\section*{Three fermions in six orbitals}

Linear H$_3$ in a minimal basis has three electrons and one $1s$ function on each atom, hence six spin orbitals. More generally, let $\Psi$ be a normalised pure state of three fermions in a six-dimensional one-particle space, whose unit vectors we call orbitals. For orthonormal orbitals, $f_i^\dagger$ creates and $f_i$ annihilates a fermion, $N_i=f_i^\dagger f_i$, and $|ijk\rangle=f_i^\dagger f_j^\dagger f_k^\dagger|0\rangle$. An orbital $u$ is empty in a vector if $f_u$ annihilates that vector. The one-particle density matrix
\begin{equation}
\gamma_{ij}=\langle\Psi|f_j^\dagger f_i|\Psi\rangle
\end{equation}
is Hermitian with trace 3. Its eigenvectors are the natural orbitals, and its eigenvalues $n_1\ge n_2\ge\dots\ge n_6$ are the occupation numbers.

We shall prove the Borland--Dennis constraints
\begin{equation}\label{eq:pairs}
n_1+n_6=n_2+n_5=n_3+n_4=1,
\end{equation}
\begin{equation}\label{eq:D}
D\equiv 2-n_1-n_2-n_4\ge 0 .
\end{equation}
A state with $D=0$ is called pinned. We shall also prove the selection rule: for a pinned state the natural orbitals can be chosen so that
\begin{equation}\label{eq:pin}
\Psi=a|123\rangle+b|145\rangle+c|246\rangle .
\end{equation}
Any two of these determinants differ in two orbitals, so the density matrix of \eqref{eq:pin} is diagonal, with entries
\begin{equation}\label{eq:occ}
\bigl(|a|^2+|b|^2,\ |a|^2+|c|^2,\ |a|^2,\ |b|^2+|c|^2,\ |b|^2,\ |c|^2\bigr).
\end{equation}
They are in decreasing order when $|a|^2\ge|b|^2+|c|^2$ and $|b|\ge|c|$, and then they give $D=0$. This proves the converse of the rule.

\paragraph{Predict.} $D$ is the mean of the operator $\hat D=2-N_1-N_2-N_4$, which annihilates the three determinants of \eqref{eq:pin}. Does a zero mean by itself imply $\hat D\Psi=0$? Answer each such question before reading on.

\medskip
It does not, because $\hat D$ has the eigenvalue $-1$ on $|124\rangle$ and $+1$ on $|135\rangle$, and contributions can cancel. Each derivation will therefore rewrite $D$ as a sum of nonnegative terms.

\section*{First derivation: the nearest determinant}

\subsection*{Removing the single replacements}

The normalised Slater determinants form a compact set, so one of them maximises the modulus of the overlap with $\Psi$. Call it $|123\rangle$ and complete the basis with orbitals 4, 5, 6; these labels are provisional. The twenty determinants of this basis comprise $|123\rangle$, nine single replacements, nine double replacements and $|456\rangle$. Let $A_0$ be the coefficient of $|123\rangle$ in $\Psi$.

\paragraph{Predict.} What does the maximum imply for the coefficient $A'$ of a single replacement such as $|423\rangle$?

\medskip
Replace orbital 1 by $\cos\theta\,|1\rangle+e^{i\chi}\sin\theta\,|4\rangle$. The overlap becomes $A_0\cos\theta+A'e^{-i\chi}\sin\theta$, whose largest modulus is $\sqrt{|A_0|^2+|A'|^2}$. This cannot exceed $|A_0|$, so $A'=0$. The same argument removes all nine single replacements.

\subsection*{Reducing the double replacements}

A double replacement has one particle among orbitals 1, 2, 3 and one hole among 4, 5, 6. Hence
\begin{equation}
\Psi=A_0|123\rangle+\sum_{i=1}^{3}\sum_{v=4}^{6}M_{iv}\,f_i^\dagger f_v|456\rangle+A_4|456\rangle .
\end{equation}

\paragraph{Predict.} Unitary changes within each group of three orbitals multiply $|123\rangle$ and $|456\rangle$ by phases. How many of the nine $M_{iv}$ can they remove?

\medskip
The two changes multiply $M$ from the left and from the right by independent unitary matrices, apart from an overall phase. The singular value decomposition therefore removes six entries. Label the orbitals so that the remaining entries are $M_{16}$, $M_{25}$ and $M_{34}$. With signs absorbed in the coefficients,
\begin{equation}\label{eq:five}
\Psi=A_0|123\rangle+A_1|145\rangle+A_2|246\rangle+A_3|356\rangle+A_4|456\rangle .
\end{equation}

\paragraph{Predict.} Count the particles of each determinant in the pairs $\{1,6\}$, $\{2,5\}$ and $\{3,4\}$. What follows for $\gamma$?

\medskip
Every determinant in \eqref{eq:five} has one particle in each pair:
\begin{equation}\label{eq:one}
(N_1+N_6)\Psi=(N_2+N_5)\Psi=(N_3+N_4)\Psi=\Psi .
\end{equation}
Moving a particle from one pair to another changes these counts and gives a vector orthogonal to $\Psi$. Thus $\gamma$ consists of three $2\times2$ blocks, each of trace 1. Diagonalise each block by a unitary change within its pair, which preserves \eqref{eq:one}. Name the larger eigenvalues of the blocks $n_1\ge n_2\ge n_3\ge 1/2$, and give their partners the labels 6, 5, 4. The partners have occupations $1-n_1\le 1-n_2\le 1-n_3\le 1/2$, so all six numbers are in order and \eqref{eq:pairs} is proved.

\subsection*{The inequality}

In these natural orbitals, \eqref{eq:one} allows the expansion
\begin{equation}
\Psi=\sum_{i\in\{1,6\}}\ \sum_{j\in\{2,5\}}f_i^\dagger f_j^\dagger|\phi_{ij}\rangle ,
\end{equation}
where the four one-particle vectors $\phi_{ij}$ lie in the plane of orbitals 3 and 4. Their squared norms $p_{ij}$ sum to 1. The occupations of orbitals 6 and 5 and the block $\gamma^{(34)}$ of the third pair are
\begin{equation}
n_6=p_{62}+p_{65},\qquad n_5=p_{15}+p_{65},\qquad
\gamma^{(34)}=\sum_{ij}|\phi_{ij}\rangle\langle\phi_{ij}| .
\end{equation}
By \eqref{eq:pairs}, $D=n_5+n_6-1+n_3$. Inserting the occupations and using the normalisation gives
\begin{equation}\label{eq:DA}
D=p_{65}+(n_3-p_{12}).
\end{equation}

\paragraph{Predict.} Why can $p_{12}$ not exceed $n_3$?

\medskip
The number $n_3$ is the largest eigenvalue of $\gamma^{(34)}$, so it bounds the mean of that block in any unit vector. If $p_{12}=0$ there is nothing to prove. Otherwise take $e=\phi_{12}/\sqrt{p_{12}}$:
\begin{equation}\label{eq:ray}
n_3\ge\langle e|\gamma^{(34)}|e\rangle
=p_{12}+\sum_{(i,j)\ne(1,2)}|\langle e|\phi_{ij}\rangle|^2\ge p_{12}.
\end{equation}
Both terms of \eqref{eq:DA} are nonnegative, which proves \eqref{eq:D}.

\subsection*{Saturation}

\paragraph{Predict.} If $D=0$, in which directions do the four vectors $\phi_{ij}$ point?

\medskip
Equation \eqref{eq:DA} requires $\phi_{65}=0$ and $p_{12}=n_3\ge1/2$. Both inequalities in \eqref{eq:ray} then become equalities. The first makes $e$ an eigenvector with eigenvalue $n_3$, so we may take it as orbital 3. The second makes $\phi_{15}$ and $\phi_{62}$ orthogonal to $e$, so they are multiples of orbital 4. The surviving determinants are $|123\rangle$, $|154\rangle=-|145\rangle$ and $|624\rangle=|246\rangle$, which proves \eqref{eq:pin}.

\section*{Second derivation: spectra of two-fermion remainders}

\subsection*{A pairing lemma}

Let $\Phi$ be a two-fermion vector of any norm, with density matrix $\gamma_\Phi$ defined like $\gamma$. Let $u$ be any unit eigenvector of $\gamma_\Phi$ with eigenvalue $x>0$. Then $f_u\Phi=\sqrt{x}\,|w\rangle$ defines an orbital $w$ orthogonal to $u$, and
\begin{equation}
\Phi=\sqrt{x}\,|uw\rangle+\Phi_r ,
\end{equation}
with $u$ empty in $\Phi_r$. For every orbital $j$ orthogonal to $u$, the eigenvector condition gives
\begin{equation}
0=\langle f_j\Phi|f_u\Phi\rangle=\sqrt{x}\,\langle\Phi_r|jw\rangle ,
\end{equation}
so $w$ is empty in $\Phi_r$ too. Repeating the step on $\Phi_r$ splits $\Phi$ into determinants on disjoint pairs of orbitals. The nonzero eigenvalues of $\gamma_\Phi$ therefore come in equal pairs.

\subsection*{Splitting off the most occupied orbital}

Start afresh from $\Psi$, and let orbital 1 be a natural orbital with the largest occupation $n_1$. Write
\begin{equation}
\Psi=f_1^\dagger\Phi+X,\qquad \Phi=f_1\Psi,\qquad \|\Phi\|^2=n_1 ,
\end{equation}
where orbital 1 is empty in the two-fermion vector $\Phi$ and in the three-fermion vector $X$. Since orbital 1 is natural,
\begin{equation}\label{eq:orth}
\gamma_{1j}=\langle X|f_j^\dagger\Phi\rangle=0\qquad(j\ne1).
\end{equation}

\paragraph{Predict.} The vector $\Phi$ is built from five orbitals. What does the lemma imply when their number is odd?

\medskip
At least one orbital is left unpaired, and we call it 6. With provisional labels for the others,
\begin{equation}\label{eq:Phi}
\Phi=\sqrt{x_1}\,|23\rangle+\sqrt{x_2}\,|45\rangle,\qquad
x_1\ge x_2\ge0,\qquad x_1+x_2=n_1 .
\end{equation}

\paragraph{Predict.} Which determinants of $X$ does \eqref{eq:orth} exclude?

\medskip
If $x_2>0$, the choices $j=2,3,4,5$ exclude $|245\rangle$, $|345\rangle$, $|234\rangle$ and $|235\rangle$. These are all the determinants of $X$ that lack orbital 6. If $x_2=0$, orbital 2 has the occupation $n_1+\|f_2X\|^2$, which cannot exceed the largest eigenvalue $n_1$. Orbital 2 is then empty in $X$, as is orbital 3 by the same argument, and $X$ is a multiple of $|456\rangle$. In both cases
\begin{equation}\label{eq:split}
\Psi=f_1^\dagger\Phi+f_6^\dagger\Phi',\qquad
\langle\Phi'|\Phi\rangle=0,\qquad \|\Phi'\|^2=1-n_1 .
\end{equation}
Here $\Phi'$ is a two-fermion vector built from orbitals 2 to 5, and the orthogonality is \eqref{eq:orth} for $j=6$.

Both terms of \eqref{eq:split} have two particles in orbitals 2 to 5, so $\gamma$ does not couple these orbitals to 1 or 6. Orbital 6 is therefore natural, with occupation $1-n_1$. The remaining $4\times4$ block is $\Gamma=\gamma_\Phi+\gamma_{\Phi'}$.

\subsection*{The equalities from two traces}

By the lemma, $\gamma_\Phi$ has the spectrum $(x_1,x_1,x_2,x_2)$ in this block. Likewise $\gamma_{\Phi'}$ has $(y_1,y_1,y_2,y_2)$, with $y_1\ge y_2\ge0$ and $y_1+y_2=1-n_1$. Consequently
\begin{equation}
K\equiv\Gamma-\tfrac12=\alpha R+\beta S,\qquad
\alpha=\frac{x_1-x_2}{2},\qquad \beta=\frac{y_1-y_2}{2},
\end{equation}
where $R$ and $S$ are Hermitian and traceless, with $R^2=S^2=1$.

\paragraph{Predict.} The matrices $R$ and $S$ need not commute. Can you still find $\mathrm{tr}\,K^3$?

\medskip
Cyclic invariance of the trace reduces each term to a multiple of $\mathrm{tr}\,R$ or $\mathrm{tr}\,S$:
\begin{equation}
\mathrm{tr}\,K=0,\qquad
\mathrm{tr}\,K^3=(\alpha^3+3\alpha\beta^2)\,\mathrm{tr}\,R+(\beta^3+3\alpha^2\beta)\,\mathrm{tr}\,S=0 .
\end{equation}
By Newton's identities, the cubic and linear terms of the characteristic polynomial of $K$ vanish. The polynomial is even, so the eigenvalues of $\Gamma$ form two pairs that each sum to 1. None exceeds $n_1$, and hence none lies below $1-n_1$. Thus $n_6=1-n_1$, the eigenvalues of $\Gamma$ are $n_2,\dots,n_5$, and \eqref{eq:pairs} is proved.

\subsection*{The inequality from eigenvalue bounds}

\paragraph{Predict.} How far apart can adding $\gamma_{\Phi'}$ push the two equal eigenvalues $x_1$ of $\gamma_\Phi$?

\medskip
The mean of $\Gamma$ in any unit vector is at most $x_1+y_1$. Throughout the plane of orbitals 2 and 3 of \eqref{eq:Phi} it is at least $x_1+y_2$. The Courant--Fischer min--max theorem then bounds the two largest eigenvalues of $\Gamma$:
\begin{equation}
n_2\le x_1+y_1,\qquad n_3\ge x_1+y_2 .
\end{equation}
Their separation is thus at most $y_1-y_2$. By \eqref{eq:pairs}, $D=n_6-n_2+n_3$, and with $n_6=y_1+y_2$ this reads
\begin{equation}\label{eq:DB}
D=(x_1+y_1-n_2)+(n_3-x_1-y_2)+2y_2 .
\end{equation}
All three terms are nonnegative, which proves \eqref{eq:D}.

\subsection*{Saturation}

\paragraph{Predict.} What does $D=0$ say about $\Phi'$, and about an eigenvector shared by $\gamma_\Phi$ and $\gamma_{\Phi'}$?

\medskip
Equation \eqref{eq:DB} gives $y_2=0$, $n_2=x_1+y_1$ and $n_3=x_1$. If $y_1=0$ too, then $\Phi'=0$, and \eqref{eq:Phi} yields \eqref{eq:pin} with $c=0$. Otherwise $\Phi'$ is a multiple of a single determinant. An eigenvector of $\Gamma$ with eigenvalue $x_1+y_1$ maximises the means of both $\gamma_\Phi$ and $\gamma_{\Phi'}$, so it is an eigenvector of each. Take it as orbital 2 and start the lemma from it in both vectors. Then $\Phi$ has the form \eqref{eq:Phi} again, and $\Phi'=\sqrt{y_1}\,|2v\rangle$ with an orbital $v$ orthogonal to 2.

The orthogonality in \eqref{eq:split} becomes $\sqrt{x_1y_1}\,\langle v|3\rangle=0$, so $v$ lies in the plane of orbitals 4 and 5. A unitary change of determinant 1 in that plane leaves $|45\rangle$ unchanged and makes $v$ orbital 4. Therefore
\begin{equation}
\Psi=\sqrt{x_1}\,|123\rangle+\sqrt{x_2}\,|145\rangle+\sqrt{y_1}\,|246\rangle .
\end{equation}
By \eqref{eq:occ}, these orbitals are natural, and orbitals 1, 2, 3 carry $n_1$, $n_2$, $n_3$. Their partners 6, 5, 4 carry the complements to 1, so the labels follow the decreasing order and \eqref{eq:pin} is proved.

\section*{What each route assumes}

\paragraph{The first route} uses the existence of a nearest determinant, the singular value decomposition and the bound of a mean by the largest eigenvalue. The nearest determinant need not be unique. The particle and orbital numbers enter through the split into two groups of three, which turns the double replacements into a $3\times3$ matrix.

\paragraph{The second route} uses the pairing lemma, Newton's identities and the min--max theorem. It needs orbital 1 to have the largest occupation, both to treat $x_2=0$ and to order the spectrum. The particle and orbital numbers enter at several steps; for example, five orbitals leave one unpaired, and in four dimensions two vanishing traces make a spectrum symmetric.

\paragraph{Both routes} assume a pure state of three fermions in six orbitals. Neither uses a Hamiltonian, a spin symmetry, real coefficients or distinct occupations.

\paragraph{Predict.} Does the result survive a mixed state, a seventh orbital, or an arbitrary choice among degenerate natural orbitals?

\medskip
Each change has a counterexample. The equal mixture of $|123\rangle$ and $|124\rangle$ has occupations $(1,1,\frac12,\frac12,0,0)$ and $D=-\frac12$. The state $(|123\rangle+|145\rangle+|167\rangle)/\sqrt3$ has $n_1+n_6=\frac43$. For \eqref{eq:pin} with $|a|^2=\frac12$, $|b|^2=\frac13$ and $|c|^2=\frac16$, we have $n_3=n_4$. Exchanging the labels 3 and 4 then keeps the order but produces $|124\rangle$, $|135\rangle$ and $|236\rangle$.

For distinct occupations the natural orbitals are fixed up to phases, so \eqref{eq:pin} holds for every choice. Define the pure-state functional of an interaction $\hat W$ as the minimum of $\langle\Psi|\hat W|\Psi\rangle$ over all $\Psi$ with a given $\gamma$. Its domain obeys \eqref{eq:pairs} and \eqref{eq:D}. At a pinned $\gamma$ with distinct occupations, \eqref{eq:occ} fixes $|a|^2=n_3$, $|b|^2=n_5$ and $|c|^2=n_6$, so the minimisation runs over two relative phases.

\section*{Application to linear H$_3$}

Orthonormalise the three $1s$ functions, number them along the chain, and take spin projection $M_S=\frac12$. Let $|F\rangle$ be the determinant with all three spin-up orbitals filled. A state then has one spin-up hole and one spin-down electron:
\begin{equation}
\Psi=\sum_{p,q=1}^{3}C_{pq}\,f_{p\uparrow}f_{q\downarrow}^\dagger|F\rangle .
\end{equation}
The singular value decomposition of $C$ leaves three determinants with weights $w_1\ge w_2\ge w_3$ that sum to 1. The spin-up occupations are $1-w_k$ and the spin-down occupations are $w_k$.

\paragraph{Predict.} Three determinants suffice here. Is every such state pinned?

\medskip
Ordering gives $n_1=1-w_3$, $n_2=1-w_2$ and $n_4=\min(w_1,1-w_1)$, so
\begin{equation}\label{eq:DH}
D=\max(0,\,1-2w_1).
\end{equation}
The state is pinned if and only if $w_1\ge\frac12$. In that case orbitals 1, 2, 4 can be taken as the spin-up orbitals, and $\hat D\Psi=0$ counts the two spin-up electrons. The quartet component, $C_{pq}=\delta_{pq}/\sqrt3$, has $w_1=\frac13$ and $D=\frac13$.

For the ground state we adopt a Hubbard model of the symmetric chain, with an assumed hopping $t>0$ and an assumed on-site repulsion $U>0$. The one-electron matrix $h$ has the entries $-t$ between neighbours and zero elsewhere. A site is doubly occupied when $p\ne q$, so the Schr\"odinger equation is
\begin{equation}
E\,C_{pq}=(Ch-hC)_{pq}+U(1-\delta_{pq})\,C_{pq}.
\end{equation}
It is solved by
\begin{equation}
C=\begin{pmatrix}\xi&\eta&\zeta\\-\eta&-2\xi&-\eta\\\zeta&\eta&\xi\end{pmatrix},\qquad
\xi=-\frac{2t\eta}{E},\qquad \zeta=\frac{2t\eta}{U-E},
\end{equation}
provided $(E-U)\eta=-t(3\xi+\zeta)$, that is,
\begin{equation}
E(E-U)^2-8t^2E+6t^2U=0 .
\end{equation}
The normalisation is $6\xi^2+4\eta^2+2\zeta^2=1$. The cubic is positive at $E=0$ and so has a negative root, for which $\xi$, $\eta$, $\zeta$ can all be taken positive. Reversing the sign of the basis states with $p=2$ makes all amplitudes positive and all hopping elements negative. By the Perron--Frobenius theorem this solution is the ground state for $M_S=\frac12$.

The sign reversal preserves the singular values of $C$ and turns it into a symmetric matrix with eigenvalues $\xi-\zeta$ and
\begin{equation}
\lambda_\pm=\tfrac12\Bigl[3\xi+\zeta\pm\sqrt{(\xi-\zeta)^2+8\eta^2}\Bigr].
\end{equation}

\paragraph{Predict.} The weights are the squares of these eigenvalues. Can a large $U$ unpin the ground state?

\medskip
It cannot, because positive $\xi$ and $\zeta$ give
\begin{equation}
\lambda_+^2-\lambda_-^2=(3\xi+\zeta)\sqrt{(\xi-\zeta)^2+8\eta^2}\ \ge\ (\xi-\zeta)^2 .
\end{equation}
Thus $w_1=\lambda_+^2$ is at least the sum of the other two weights, and \eqref{eq:DH} gives $D=0$ for every $U>0$.

The gap between $n_3=w_1$ and $n_4=1-w_1$ narrows as the repulsion grows but never closes, as the plot of the six ground-state occupations against $U$ for an assumed $t=2$~eV shows. Starting near the values 1 and 0 of a single determinant, these two level off at $\frac23$ and $\frac13$, so $w_1$ stays above the threshold $\frac12$ below which the state would be unpinned. The curves form three pairs of mirror images about that line, as \eqref{eq:pairs} requires.

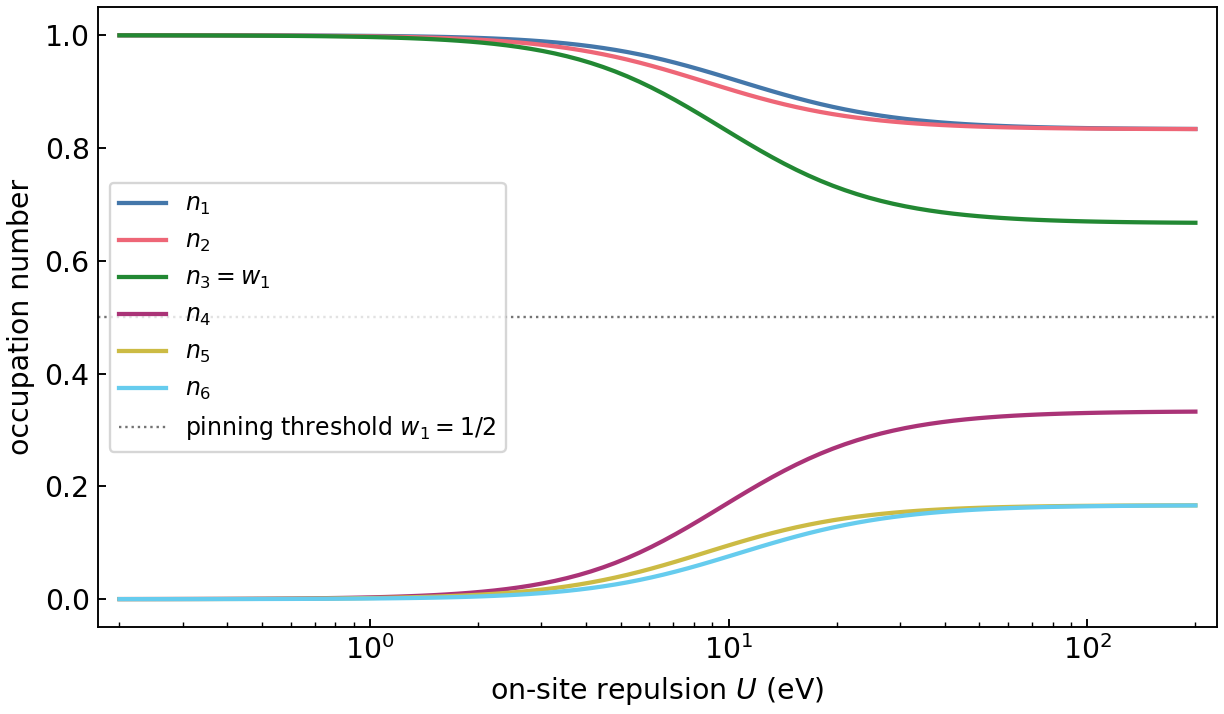

With the assumed values $t=2$~eV and $U=8$~eV, the model has $E=-2.47$~eV and
\begin{equation}
(n_1,\dots,n_6)=(0.9423,\ 0.9236,\ 0.8659,\ 0.1341,\ 0.0764,\ 0.0577).
\end{equation}
Its ground state has the form \eqref{eq:pin} with $|a|^2=0.8659$, $|b|^2=0.0764$ and $|c|^2=0.0577$.